# Ripples on a growing crystal step

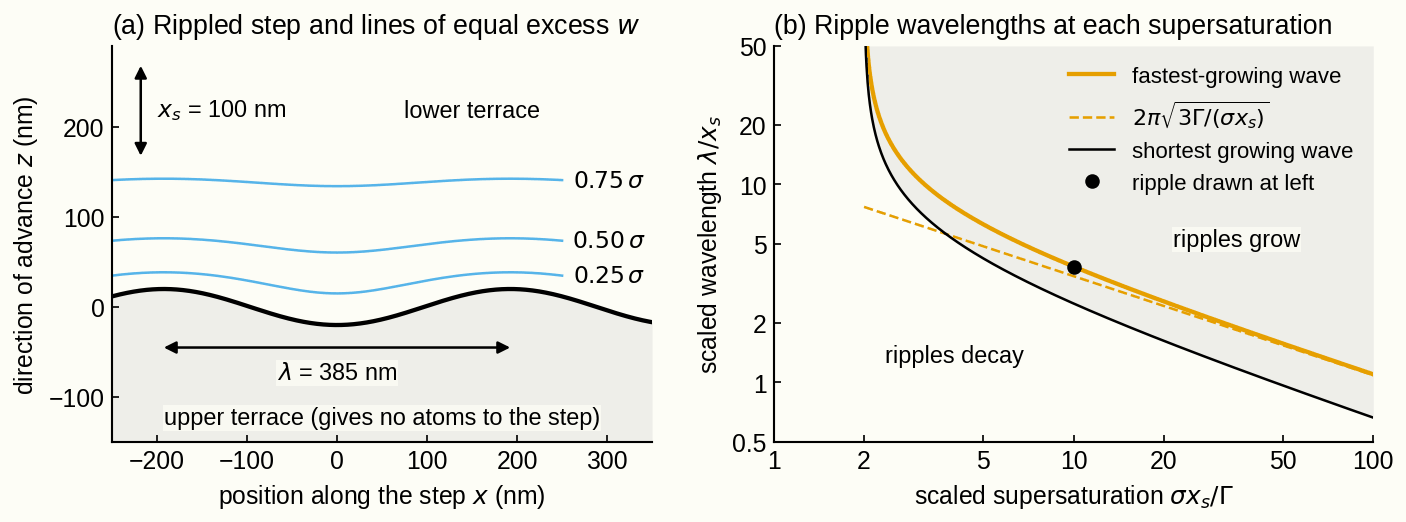

An atomic step advances across a crystal surface by collecting atoms that land on the lower terrace. Atoms wander a typical distance $x_s$ before they evaporate again. The relative supersaturation $\sigma$ measures how far the vapour supply exceeds equilibrium, and the capillary length $\Gamma$ measures how strongly the step resists bending. In panel (a), $w$ is the relative excess of atoms on the terrace.

The curves come from a linear stability calculation for small ripples on an isolated, ideally one-sided step. The parameters are illustrative.

## Exercise

Surface A is the one in panel (a), with $\Gamma = 0.5$ nm. Surface B has the same $\Gamma$, but $x_s = 400$ nm.

1. What supersaturation was used for the ripple in panel (a)?
2. Surface B is grown at that same supersaturation. Which wavelength, in nanometres, grows fastest? By what factor does it differ from the one on A? Use the dashed curve to explain the factor.
3. The supersaturation on B is now lowered. Below what value of $\sigma$ does the dashed formula select a ripple that would actually decay? Roughly what wavelength grows fastest at that point?
4. At what supersaturation does B stop rippling altogether, and why can't a longer wavelength rescue the instability?

## Solution

**1.** The black dot in panel (b) sits at $\sigma x_s/\Gamma = 10$. Therefore

$$\sigma = \frac{10 \times 0.5}{100} = 0.05.$$

**2.** For B, the horizontal coordinate is $0.05 \times 400/0.5 = 40$. The solid orange curve there reads about 1.8, so

$$\lambda \approx 1.8 \times 400\ \text{nm} = 720\ \text{nm}.$$

The scaled wavelength has fallen, yet the real one has grown, by a factor of $720/385 \approx 1.9$.

Multiplying the dashed formula by $x_s$ gives

$$\lambda = 2\pi\sqrt{\frac{3\Gamma x_s}{\sigma}},$$

which predicts a factor of $\sqrt{4} = 2$. The actual factor is slightly smaller because A starts above the dashed curve, while at B's position the two orange curves have nearly merged.

The square root comes from a competition. Ahead of a crest in panel (a), the lines for $0.25\,\sigma$ and $0.50\,\sigma$ lie closer together than ahead of a trough. The excess rises more steeply there, which feeds the bulge. Capillarity opposes sharp bends. For short ripples with wavenumber $k = 2\pi/\lambda$, the part of the growth rate that depends on $k$ is proportional to

$$k\left(\frac{\sigma}{x_s} - \Gamma k^2\right).$$

Setting its derivative to zero gives $k^2 = \sigma/(3\Gamma x_s)$, which is the dashed law.

**3.** Follow the dashed curve to the left until it passes below the black one, into the region where ripples decay. The crossing is at about 3.7 on the horizontal axis, so

$$\sigma \approx \frac{3.7 \times 0.5}{400} \approx 0.0046,$$

or just under half a percent. Directly above the crossing, the solid orange curve reads about 8. The fastest-growing wavelength is thus roughly $8 \times 400\ \text{nm} = 3200$ nm, or about 3 µm.

**4.** Both solid curves shoot upwards as the horizontal coordinate approaches 2. The threshold is therefore

$$\sigma_c = \frac{2\Gamma}{x_s} = \frac{2 \times 0.5}{400} = 0.0025.$$

For very long ripples, the gain from uneven supply is proportional to $\tfrac{1}{2}\sigma k^2$, and the capillary loss to $(\Gamma/x_s)k^2$, with the same prefactor. Stretching the ripple weakens both equally, so their ratio stays fixed. Below threshold, the loss wins at every wavelength.

Quadrupling $x_s$ thus does two different things: it cuts the threshold to a quarter, but far above threshold it only doubles the ripple wavelength. The low threshold depends on the upper terrace giving no atoms to the step; if some cross over, a larger supersaturation is needed.